## Mass of bearing debris from a log-normal size fit

### Problem

A vacuum robot bearing sheds metal wear debris onto a witness plate. I treat a model debris population with these data:

| Quantity | Value |
|---|---|
| number of particles, $N$ | 200000 |
| number-median diameter, $D_0$ | 0.4 µm |
| geometric standard deviation, $s$ | 1.9 |
| assumed density of the metal, $\rho$ | 7.8 g/cm³ |
| cut diameter of a model seal, $D_c$ | 1.0 µm |

I assume that the particles are compact spheres of one density and that their diameters are independent draws from a log-normal distribution. The seal is assumed to retain every particle with $D\ge D_c$ and to pass every smaller one.

I want:

1. the expected total mass $M$ of the debris;
2. the mass-median diameter $D_3$, which splits the expected mass into equal halves;
3. the fractions of the number and of the mass that would pass the seal;
4. the relative standard deviation of the total mass at fixed $N$;
5. the change in $M$ if a second fit gives the same $N$ and $D_0$ but $s'=$ 2.0.

### Solution

**Convention.** I write $L=\ln s$ and $x=\ln(D/D_0)$, both dimensionless. The number distribution, normalised to one particle, is

$$
f(D)\,dD=\frac{1}{\sqrt{2\pi}\,L\,D}\exp\!\left[-\frac{\ln^2(D/D_0)}{2L^2}\right]dD
=\frac{1}{\sqrt{2\pi}\,L}\,e^{-x^2/(2L^2)}\,dx .
$$

The factor $1/D$ is absorbed by $dx=dD/D$. In $x$ the distribution is a Gaussian with mean zero and standard deviation $L$, so its median lies at $x=0$, that is at $D=D_0$.

**Moments.** Since $D^p=D_0^p\,e^{px}$, the mean of $D^p$ per particle is

$$
\langle D^p\rangle=\frac{D_0^p}{\sqrt{2\pi}\,L}\int_{-\infty}^{\infty}
\exp\!\left(px-\frac{x^2}{2L^2}\right)dx .
$$

I complete the square in the exponent:

$$
px-\frac{x^2}{2L^2}=\frac{p^2L^2}{2}-\frac{(x-pL^2)^2}{2L^2}.
$$

The first term is a constant and leaves the integral. The remaining Gaussian integrates to $\sqrt{2\pi}\,L$, which gives

$$
\boxed{\langle D^p\rangle=D_0^p\,e^{p^2L^2/2}}
$$

**Weighted median.** The same square shows how $D^p$ is shared out over the sizes. After division by $\langle D^p\rangle$, the weighted distribution is a Gaussian in $x$ with the old width $L$ and the new centre $pL^2$. A Gaussian has half of its area on each side of its centre, so

$$
\boxed{D_p=D_0\,e^{pL^2}}
$$

Weighting by $D^p$ therefore moves the median and leaves the geometric standard deviation unchanged.

**1. Total mass.** A sphere has mass $\pi\rho D^3/6$, so I need $p=3$:

$$
M=N\,\frac{\pi\rho}{6}\,\langle D^3\rangle
=N\,\frac{\pi\rho D_0^3}{6}\,e^{9L^2/2}.
$$

The pieces are:

- logarithmic width: $L=$ 0.6419, so $L^2=$ 0.4120;
- mass of one particle of diameter $D_0$: $m_0=\pi\rho D_0^3/6=$ 2.61 × 10⁻¹³ g;
- moment factor: $e^{9L^2/2}=$ 6.38;
- mean mass per particle: $\bar m=m_0\,e^{9L^2/2}=$ 1.67 × 10⁻¹² g.

Multiplying by $N$ gives

**$M=$ 3.34 × 10⁻⁷ g.**

If I had given every particle the number-median diameter, I would have found $Nm_0=$ 5.23 × 10⁻⁸ g, too small by the moment factor.

**2. Mass-median diameter.** With $p=3$,

$$
D_3=D_0\,e^{3L^2},
$$

so **$D_3=$ 1.38 µm**. Half of the expected mass sits in particles larger than this.

**3. Passage through the seal.** The fraction of the $p$-weighted distribution below $D_c$ is the area of a Gaussian with centre $pL^2$ and width $L$, taken up to $x_c=\ln(D_c/D_0)$:

$$
F_p(D_c)=\frac12\left[1+\operatorname{erf}\!\left(\frac{x_c-pL^2}{\sqrt2\,L}\right)\right].
$$

Here $x_c=$ 0.916. I use $p=0$ for the number and $p=3$ for the mass:

| Passing the seal | Fraction | Expected amount |
|---|---|---|
| number | 92.3 % | 1.85 × 10⁵ particles |
| mass | 30.9 % | 1.03 × 10⁻⁷ g |

The cut lies above the number median and below the mass median. More than half of the particles therefore pass, while more than half of the mass is retained. A particle count behind this seal and a weighing of the same debris would give different retention figures, and both would be correct for their own weighting.

The mass curve has the same shape as the number curve on the logarithmic axis but is shifted to larger diameters. Plotted are the fractions $F_0$ and $F_3$ that pass the seal against the cut diameter $D_c$, with $D_0=$ 0.4 µm and $s=$ 1.9 held fixed. The curves reach one half at $D_0$ and $D_3$ respectively, and the model seal's cut at 1.0 µm lies between these two medians.

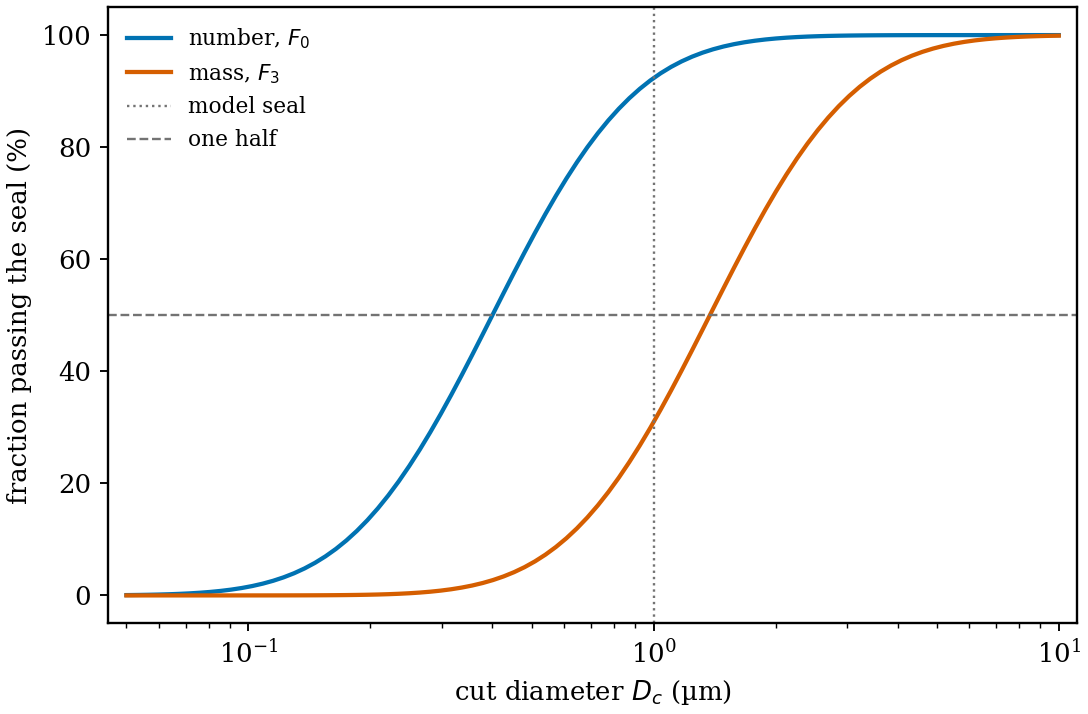

**4. Scatter of the mass.** For independent particles the variances add:

$$
\operatorname{Var}M=N\left(\frac{\pi\rho}{6}\right)^2
\left(\langle D^6\rangle-\langle D^3\rangle^2\right).
$$

The moment formula supplies both terms: $\langle D^6\rangle=D_0^6e^{18L^2}$ and $\langle D^3\rangle^2=D_0^6e^{9L^2}$. Dividing by the square of the expected mass and taking the root, I get

$$
\frac{\sigma_M}{M}=\sqrt{\frac{e^{9L^2}-1}{N}} .
$$

The result is **$\sigma_M/M=$ 1.41 %**, or $\sigma_M=$ 4.71 × 10⁻⁹ g. This is the scatter between samples of $N$ particles when $D_0$ and $s$ are fixed.

**5. Change of the fitted width.** With $L'=\ln s'$ and everything else unchanged, the prefactors cancel:

$$
\frac{M'}{M}=\exp\!\left[\frac92\left(L'^2-L^2\right)\right].
$$

This ratio is 1.36, so the second fit gives **$M'=$ 4.54 × 10⁻⁷ g**, an increase of 36.1 %. The shift exceeds the sampling scatter from part 4. For these data, the choice between the two fitted widths matters more to the mass than the finite number of particles does.

**Check through the mass median.** A particle of diameter $D_3$ has mass

$$
m_3=\frac{\pi\rho D_3^3}{6}=m_0\,e^{9L^2},
$$

which is 1.07 × 10⁻¹¹ g. The mean mass per particle must then be the geometric mean of the masses at the two medians:

$$
\sqrt{m_0m_3}=m_0\,e^{9L^2/2}=\bar m .
$$

Numerically, $\sqrt{m_0m_3}=$ 1.67 × 10⁻¹² g, in agreement with part 1. The check also exposes a tempting mistake: $N$ times the mass at $D_3$ overestimates $M$ by the same factor by which $N$ times the mass at $D_0$ underestimates it.